\section*{Why does the smallest pixel pitch go as the square root of the stack height?}

\textbf{Question.} I am sizing a back-illuminated pixel for light of wavelength 450 nm. The optical stack between the microlens and the silicon is 800 nm high, the microlens spans the full pitch, and the light has to land in an opening whose diameter is 0.9 times the pitch. The diffraction spot of a lens grows in proportion to its focal length, so I expected the smallest pitch to be proportional to the stack height. The rule I was given has a square root instead: $p\ge\sqrt{C\lambda h/(ng)}$ with $C\approx 2.44$, where $p$ is the pitch, $\lambda$ the wavelength, $h$ and $n$ the height and index of the stack, and $g$ the ratio of opening to pitch. How is it derived, why is the index in the denominator, and what share of the light is collected at the limit? How well does the rule do for a stack as low as mine?

\section*{Answer}

The square root arises because the pitch enters twice. It is the diameter of the lens, so a smaller pixel makes a wider diffraction spot. It also sets the diameter of the opening, so a smaller pixel offers that spot a smaller target. The ratio of spot to opening is proportional to $h/p^2$, and holding this ratio fixed makes $p$ proportional to $\sqrt{h}$.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item \textbf{Light.} A monochromatic plane wave of vacuum wavelength $\lambda$ arrives along the pixel axis $z$. It is described by a scalar amplitude $U$ that obeys the Helmholtz equation, with time factor $e^{-i\omega t}$.

\item \textbf{Stack.} The lens lies in the plane $z=0$ and the silicon surface in the plane $z=h$. The medium between them is homogeneous and lossless, with real index $n$, so its wavenumber is $k=2\pi n/\lambda$. No wave is reflected back into it.

\item \textbf{Lens.} The microlens is thin and has a circular pupil of diameter $p$ and radius $a=p/2$. Just behind it the field has a constant modulus $U_0$ inside the pupil and vanishes outside. A single lens is thus treated, without the light that falls on the corners of the pixel or on its neighbours. The lens is free of aberration and focuses on the axis at $z=h$. When $p$ or $h$ is changed, the lens is reshaped to keep the focus there.

\item \textbf{Paraxial propagation.} The stack is many wavelengths high, $kh\gg1$, and the transverse distances are small enough for path lengths to be expanded to second order in them. The power per unit area crossing a plane of constant $z$ is then $I=|U|^2$, with a constant factor absorbed into $U$. Section 7 bounds the terms dropped from the field in the opening at the smallest pitch.

\item \textbf{Criterion.} The opening is a disc of diameter $gp$ in the plane $z=h$, centred on the axis. The ratio of diameters $g$, with $0<g\le1$, does not depend on $p$. The spot is said to fit when its first dark ring lies inside the opening or on its rim.
\end{enumerate}

\subsection*{2. From the lens to the silicon}

Let $\boldsymbol{\rho}$ be the transverse position of a point in the lens plane, $\mathbf{r}$ that of a point on the silicon surface, and $\varphi$ the angle between the two vectors. The transverse separation $s$ of the two points and their distance $R$ are given by
\begin{equation}
s^2=r^2+\rho^2-2r\rho\cos\varphi,\qquad R=\sqrt{h^2+s^2}.
\label{eq:geom}
\end{equation}
By premises 1 and 2 the field behind the lens is an outgoing solution of the Helmholtz equation in a homogeneous medium. The first Rayleigh--Sommerfeld formula therefore gives it in terms of its values at $z=0$:
\begin{equation}
\begin{aligned}
U(\mathbf{r},h)&=-\frac{1}{2\pi}\int U(\boldsymbol{\rho},0)\,\frac{\partial}{\partial h}\!\left(\frac{e^{ikR}}{R}\right)d^2\rho\\
&=\frac{1}{2\pi}\int U(\boldsymbol{\rho},0)\,\frac{h}{R^2}\left(\frac{1}{R}-ik\right)e^{ikR}\,d^2\rho .
\end{aligned}
\label{eq:rs}
\end{equation}
The second line uses $\partial R/\partial h=h/R$.

To focus without aberration means to make the waves from all points of the pupil reach the focus with the same propagation phase. The path from radius $\rho$ to the focus has length $\sqrt{h^2+\rho^2}$, so the lens must cancel the phase that belongs to the excess of this length over $h$:
\begin{equation}
U(\boldsymbol{\rho},0)=U_0\exp\!\left[-ik\left(\sqrt{h^2+\rho^2}-h\right)\right],\qquad \rho\le a.
\label{eq:lens}
\end{equation}

Now apply premise 4. In the amplitude of \eqref{eq:rs}, drop $1/R$ beside $k$ and replace $R$ by $h$. In the phase, where $R$ is multiplied by the large wavenumber, keep one more term, $R\simeq h+s^2/(2h)$. This gives the Fresnel integral
\begin{equation}
U(\mathbf{r},h)=\frac{k\,e^{ikh}}{2\pi i h}\int U(\boldsymbol{\rho},0)\exp\!\left(\frac{iks^2}{2h}\right)d^2\rho .
\label{eq:fresnel}
\end{equation}
The same expansion turns the field \eqref{eq:lens} into $U_0\exp[-ik\rho^2/(2h)]$.

\subsection*{3. The field in the focal plane}

The phase of the lens and the phase of propagation add in \eqref{eq:fresnel}. With $s^2$ from \eqref{eq:geom} their sum is
\begin{equation}
\frac{k}{2h}\left(s^2-\rho^2\right)=\frac{kr^2}{2h}-\frac{kr\rho}{h}\cos\varphi .
\label{eq:cancel}
\end{equation}
The term in $\rho^2$ has cancelled, which is the effect of focusing on the plane $z=h$. The term in $r^2$ does not depend on the point of the pupil and comes out of the integral:
\begin{equation}
U(r,h)=\frac{kU_0}{2\pi i h}\,e^{ikh+ikr^2/(2h)}\int_0^a\rho\,d\rho\int_0^{2\pi}e^{-i(kr\rho/h)\cos\varphi}\,d\varphi .
\label{eq:fourier}
\end{equation}

Two standard properties of the Bessel functions $J_0$ and $J_1$ do the integrals:
\begin{equation}
\int_0^{2\pi}e^{-iw\cos\varphi}\,d\varphi=2\pi J_0(w),\qquad \frac{d}{dw}\bigl[wJ_1(w)\bigr]=wJ_0(w).
\label{eq:bessel}
\end{equation}
The first reduces the angular integral to $2\pi J_0(kr\rho/h)$. The second, with $w=kr\rho/h$, gives the radial integral:
\begin{equation}
\int_0^a J_0\!\left(\frac{kr\rho}{h}\right)\rho\,d\rho=a^2\,\frac{J_1(v)}{v},\qquad
v\equiv\frac{kar}{h}=\frac{\pi n p\,r}{\lambda h}.
\label{eq:v}
\end{equation}
The modulus of the field is therefore $U_0\,[ka^2/(2h)]\,|2J_1(v)/v|$. Define the Fresnel number of the lens by
\begin{equation}
N\equiv\frac{na^2}{\lambda h}=\frac{np^2}{4\lambda h},
\label{eq:N}
\end{equation}
so that $ka^2/(2h)=\pi N$. With $I_0=U_0^2$ the intensity on the silicon is the Airy pattern
\begin{equation}
I(r)=I_0\,(\pi N)^2\left[\frac{2J_1(v)}{v}\right]^2 .
\label{eq:airy}
\end{equation}

The bracket tends to 1 as $v\to0$, so the central intensity is $(\pi N)^2I_0$. No other phase profile across the same pupil gives a brighter centre in this plane. Indeed, the triangle inequality applied to \eqref{eq:fresnel} gives $|U|\le[k/(2\pi h)]\,\pi a^2U_0=\pi NU_0$ for any phase profile, and the focusing lens attains this value.

\subsection*{4. The diameter of the spot}

The first dark ring of \eqref{eq:airy} lies at the first positive zero of $J_1$, which is $v=j$ with $j=3.8317$. By \eqref{eq:v} its radius is $j\lambda h/(\pi np)$, and its diameter is
\begin{equation}
d=C\,\frac{\lambda h}{np},\qquad C\equiv\frac{2j}{\pi}=2.439.
\label{eq:d}
\end{equation}
This is the constant in your rule. The index stands in the denominator because the light diffracts inside the stack, where its wavelength is $\lambda/n$. In the paraxial model the height and the index thus act through the single combination $h/n$.

Equation \eqref{eq:d} also contains the proportionality that you expected: for a lens of fixed diameter, $d$ is proportional to $h$. In a pixel, however, the diameter of the lens is the pitch, which is the quantity being sought.

\subsection*{5. The smallest pitch}

Premise 5 requires $d\le gp$. Inserting \eqref{eq:d} and dividing by the positive length $gp$ gives
\begin{equation}
\frac{d}{gp}=\frac{C\lambda h}{n g\,p^2}\le1 .
\label{eq:ratio}
\end{equation}
The left side decreases steadily as $p$ grows, so there is one pitch at which it equals 1, and the spot fits at that pitch and at every larger one. Multiplying by $p^2$ and taking the positive root gives the result:
\begin{equation}
\boxed{\,p\ge p_{\min}=\sqrt{\frac{C\lambda h}{ng}}\,}
\label{eq:pmin}
\end{equation}
It holds under premises 1 to 5. At fixed $\lambda$, $n$ and $g$ the smallest pitch is proportional to $\sqrt{h}$. Apart from the factor $\sqrt{C/g}$, it is the geometric mean of the stack height and the wavelength in the stack.

Solved for the height, the same inequality states how tall a stack a given pitch admits:
\begin{equation}
h\le h_{\max}=\frac{ng\,p^2}{C\lambda}.
\label{eq:hmax}
\end{equation}
Halving the pitch thus requires a stack one quarter as high. One factor of 2 makes up for the halved lens, and the other for the halved opening.

A third form follows from \eqref{eq:N}. Since $p^2=4N\lambda h/n$, the condition \eqref{eq:ratio} is equivalent to
\begin{equation}
N\ge\frac{C}{4g}=\frac{j}{2\pi g}.
\label{eq:Nmin}
\end{equation}
All pixels that are at the limit and share the same $g$ have the same Fresnel number, whatever their height, index and wavelength. By \eqref{eq:airy} they also have the same central intensity, $[j/(2g)]^2I_0$.

\subsection*{6. The power that enters the opening}

The power passing through the pupil is $P_0=\pi a^2I_0$. Let $\eta$ be the fraction of it that arrives within a radius $r$ of the axis. By \eqref{eq:v} the area element is $2\pi r\,dr=2\pi[h/(ka)]^2\,v\,dv$. Integrating \eqref{eq:airy} with $\pi N=ka^2/(2h)$ gives
\begin{equation}
\eta(v)=\frac{1}{\pi a^2}\left(\frac{ka^2}{2h}\right)^2 2\pi\left(\frac{h}{ka}\right)^2\int_0^v\frac{4J_1^2(w)}{w}\,dw
=\int_0^v\frac{2J_1^2(w)}{w}\,dw .
\label{eq:etaint}
\end{equation}
The second relation of \eqref{eq:bessel} can be written $J_1'=J_0-J_1/w$. Together with $J_0'=-J_1$ it gives
\begin{equation}
\frac{d}{dw}\left(J_0^2+J_1^2\right)=-2J_0J_1+2J_1\left(J_0-\frac{J_1}{w}\right)=-\frac{2J_1^2}{w}.
\label{eq:deriv}
\end{equation}
The integrand of \eqref{eq:etaint} is therefore a derivative. With $J_0(0)=1$ and $J_1(0)=0$,
\begin{equation}
\eta(v)=1-J_0^2(v)-J_1^2(v).
\label{eq:eta}
\end{equation}
Both Bessel functions tend to zero at large $v$, so $\eta\to1$ and all the power from the pupil is accounted for.

The rim of the opening is at $r=gp/2$, where $v$ takes the value
\begin{equation}
v_g=\frac{\pi ng\,p^2}{2\lambda h}=j\left(\frac{p}{p_{\min}}\right)^2 .
\label{eq:vg}
\end{equation}
At the smallest pitch $v_g=j$ and $J_1(j)=0$. The opening then receives the fraction $1-J_0^2(j)$ of the power, which is 83.8\%. The remaining 16.2\% lies in the rings outside it.

Equation \eqref{eq:eta} has two further consequences. The first is that the square root does not depend on choosing the dark ring as the criterion. The derivative $\eta'=2J_1^2/v$ is positive except at isolated points, so $\eta$ rises strictly from 0 towards 1. Any required fraction $\eta_*$ between these values then corresponds to a single $v_*$ with $\eta(v_*)=\eta_*$. By \eqref{eq:vg} the requirement $v_g\ge v_*$ reads
\begin{equation}
p\ge\sqrt{\frac{2v_*}{\pi}\,\frac{\lambda h}{ng}} .
\label{eq:general}
\end{equation}
A different required fraction changes the constant and leaves the dependence on $\lambda$, $h$, $n$ and $g$ as it was.

The second is that the collected fraction has a plateau at $p_{\min}$. Near the zero, $J_1(v)\simeq J_0(j)\,(v-j)$, because $J_1'(j)=J_0(j)$. Inserting this in \eqref{eq:etaint} gives, to leading order,
\begin{equation}
\eta(v_g)-\eta(j)\simeq\frac{2J_0^2(j)}{3j}\,(v_g-j)^3 .
\label{eq:plateau}
\end{equation}
The loss from going slightly below $p_{\min}$ is thus of third order in the shortfall, since the rim of the opening first moves through the dark part of the pattern.

The plateau of \eqref{eq:plateau} appears in the figure, which plots the paraxial fraction $\eta(v_g)$ against the pitch for stacks 800, 1600 and 3200 nm high, with $\lambda=450$ nm, $g=0.9$ and an assumed index $n=1.5$. Each curve levels off at 83.8\% at its own $p_{\min}$, and rises again as the first bright ring enters the opening. A stack four times as high moves the plateau to only twice the pitch, from 807 nm to 1613 nm.

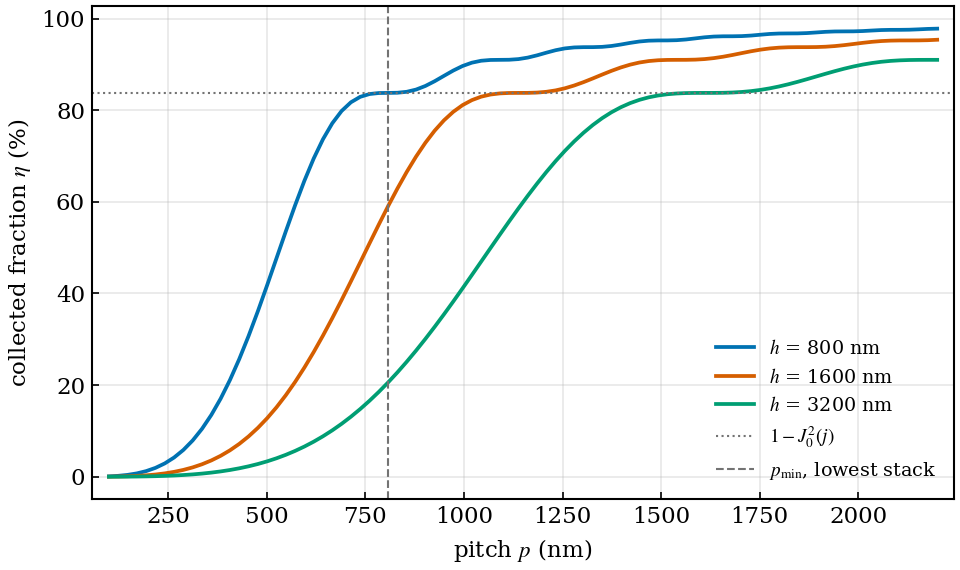

\subsection*{7. The terms dropped from the field}

Write $t=a/h$ for the tangent of the half-angle of the focused cone. Then $v_g=g\,kh\,t^2$, so at the smallest pitch
\begin{equation}
t^2=\frac{j}{g\,kh}.
\label{eq:t}
\end{equation}
For a point in the pupil and a point in the opening, $\rho\le a$ and $r\le ga$, and hence $s\le(1+g)a$.

The expansion of $R$ overestimates the path by an amount $\epsilon(s)$. Using $R-h=s^2/(R+h)$ twice, and then $R\ge h$, gives
\begin{equation}
\epsilon(s)\equiv h+\frac{s^2}{2h}-R=\frac{s^4}{2h(R+h)^2},\qquad 0\le\epsilon(s)\le\frac{s^4}{8h^3}.
\label{eq:eps}
\end{equation}
The lens phase was expanded in the same way, so the error in the total phase \eqref{eq:cancel} is $\delta=k[\epsilon(s)-\epsilon(\rho)]$. Both terms in the bracket lie between zero and $(1+g)^4a^4/(8h^3)$, so their difference cannot exceed that value in magnitude. With \eqref{eq:t},
\begin{equation}
|\delta|\le\frac{(1+g)^4}{8}\,kh\,t^4=\frac{(1+g)^4j^2}{8g^2}\,\frac{1}{kh}.
\label{eq:phase}
\end{equation}

The amplitude in \eqref{eq:rs} equals the paraxial amplitude $-ik/h$ times the factors $h^2/R^2$ and $1+i/(kR)$. Their departures from 1 obey
\begin{equation}
1-\frac{h^2}{R^2}=\frac{s^2}{R^2}\le\frac{(1+g)^2j}{g}\,\frac{1}{kh},\qquad \frac{1}{kR}\le\frac{1}{kh}.
\label{eq:amp}
\end{equation}
At fixed $g$ all three bounds fall as $1/(kh)$. For pixels at the limit \eqref{eq:pmin}, the scalar field in the opening therefore tends to the Airy field as the stack becomes tall compared with the wavelength.

Where these bounds are not small, \eqref{eq:rs} and \eqref{eq:lens} can be combined without expansion. Put $u=\rho/a$, $x=r/a$ and $S=R/h$. Then $U=U_0e^{ikh}W$, with
\begin{equation}
\begin{aligned}
W(x)&=\frac{t^2}{2\pi}\int_0^1u\,du\int_0^{2\pi}\frac{1/S-ikh}{S^2}\,\exp\!\left[ikh\left(S-\sqrt{1+t^2u^2}\right)\right]d\varphi,\\
S&=\sqrt{1+t^2\left(x^2+u^2-2xu\cos\varphi\right)} .
\end{aligned}
\label{eq:W}
\end{equation}
The first minimum of $|W|^2$ now takes the place of the dark ring. The limiting pitch is $2ht$, with $t$ chosen to put that minimum on the rim, $x=g$.

\subsection*{8. Your pixel}

Take $\lambda=450$ nm, $h=800$ nm and $g=0.9$. For the stack take an assumed index $n=1.5$, so that the results are those of a model pixel with this index. The wavelength in the stack is 300 nm, and \eqref{eq:pmin} gives
\begin{equation}
p_{\min}=807\ \mathrm{nm}.
\label{eq:number}
\end{equation}
At this pitch the spot and the opening both have a diameter of 726 nm. The Fresnel number is 0.678, and the central intensity is 4.53 times the intensity just behind the lens. Equations \eqref{eq:d}, \eqref{eq:eta} and \eqref{eq:vg} give the following paraxial values for this and three other pitches on the same stack.

\begin{center}
\begin{tabular}{cccc}
\hline
pitch $p$ (nm) & spot $d$ (nm) & opening $gp$ (nm) & collected $\eta$ (\%)\\
\hline
600 & 976 & 540 & 65.6\\
700 & 836 & 630 & 80.7\\
807 & 726 & 726 & 83.8\\
900 & 650 & 810 & 85.2\\
\hline
\end{tabular}
\end{center}

In the first two rows the spot is wider than the opening, and in the last it fits with room to spare.

For this stack $kh=16.8$, and $t=0.504$ at $p_{\min}$. The bound \eqref{eq:phase} on the phase error is 1.76 rad. It exceeds one radian, so it does not vouch for the paraxial value, and the last part of your question needs \eqref{eq:W}. Evaluating that integral numerically and solving $\partial|W|^2/\partial x=0$ at $x=g$ for the first minimum gives $t=0.548$.

The smallest pitch of the model pixel is thus 807 nm by the square-root rule, and 876 nm, or 8.7\% more, when the scalar diffraction integral is kept unexpanded.